# Density of states from an energy error and from an electron count

Calculations on metals often blur the step in occupation at the Fermi level over a width $\sigma$. This shifts the free energy $F = E - \sigma S$, where $E$ is the band energy and $S$ the entropy-like term of the blurring scheme. The figure shows the size of that shift for a one-band tight-binding model on a square lattice, with 0.3 electrons per cell and a dense mesh of $k$ points. $D$ is the density of states at the Fermi level, both spins included.

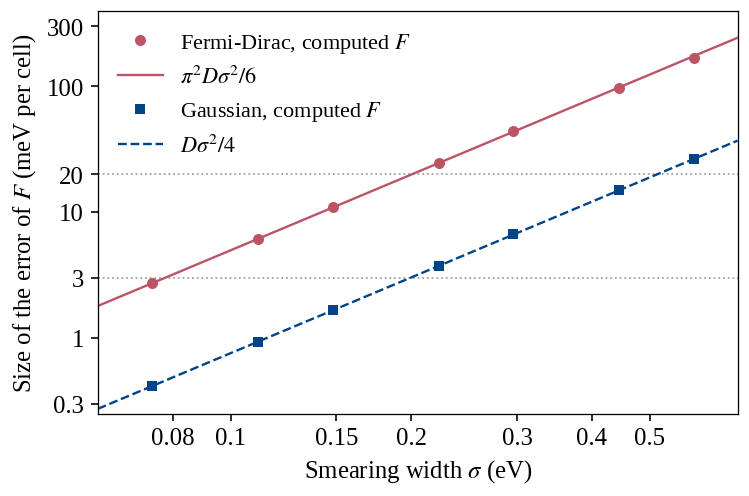

1. **The two sets of points rise in parallel, with slope two.** Follow the circles from just below 0.15 eV to just below 0.3 eV: the width doubles and the error goes from about 11 to about 44 meV. The reason is a double count of $\sigma$. Roughly $D\sigma$ electrons lie close enough to the Fermi level to be affected, and each contributes an energy of order $\sigma$.

2. **The two dotted lines lead to the same width.** Find where the lower one meets the dashed line and where the upper one meets the solid line, then read $\sigma$ below each crossing. The computed points on either side follow the lines closely, so the crossings are sound interpolations of the energies. Insert your reading:

 $$D=\frac{4\,(0.003\ \text{eV})}{\sigma^2},\qquad D=\frac{6\,(0.020\ \text{eV})}{\pi^2\sigma^2}$$

 Both give about 0.30 states per eV and cell. The errors differ nearly sevenfold, yet they carry the same $D$, because the prefactors $1/4$ and $\pi^2/6$ belong to the shape of the blurring and not to the metal.

3. **The lines were not fitted to the points.** Their $D$ comes from counting electrons with a sharp occupation step. Moving the Fermi level from 0.01 eV below its proper place to 0.01 eV above adds 0.00606 electrons per cell, so $D = 0.00606/0.02 = 0.303$ per eV. No free energy enters this count. The match between points and lines therefore ties a change in electron number to a change in energy.

4. **The last circle sits slightly below its line, while the last square stays on its own.** The formulas use only the density of states at the Fermi level, but wide blurring reaches further. The bottom of the band lies 1.12 eV below the Fermi level, less than two widths away at this point. Even with the Fermi level held in place, the Fermi–Dirac function would leave about 13% of the states there empty; the Gaussian scheme would leave less than 0.5%. The long Fermi–Dirac tail thus feels the band edge and the changing density of states first. The plot does not separate these two influences, but it does show which points to trust when extracting $D$: those at small widths, where the quadratic law still holds.

Run time: a run of the calculation behind this needed 0.14 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
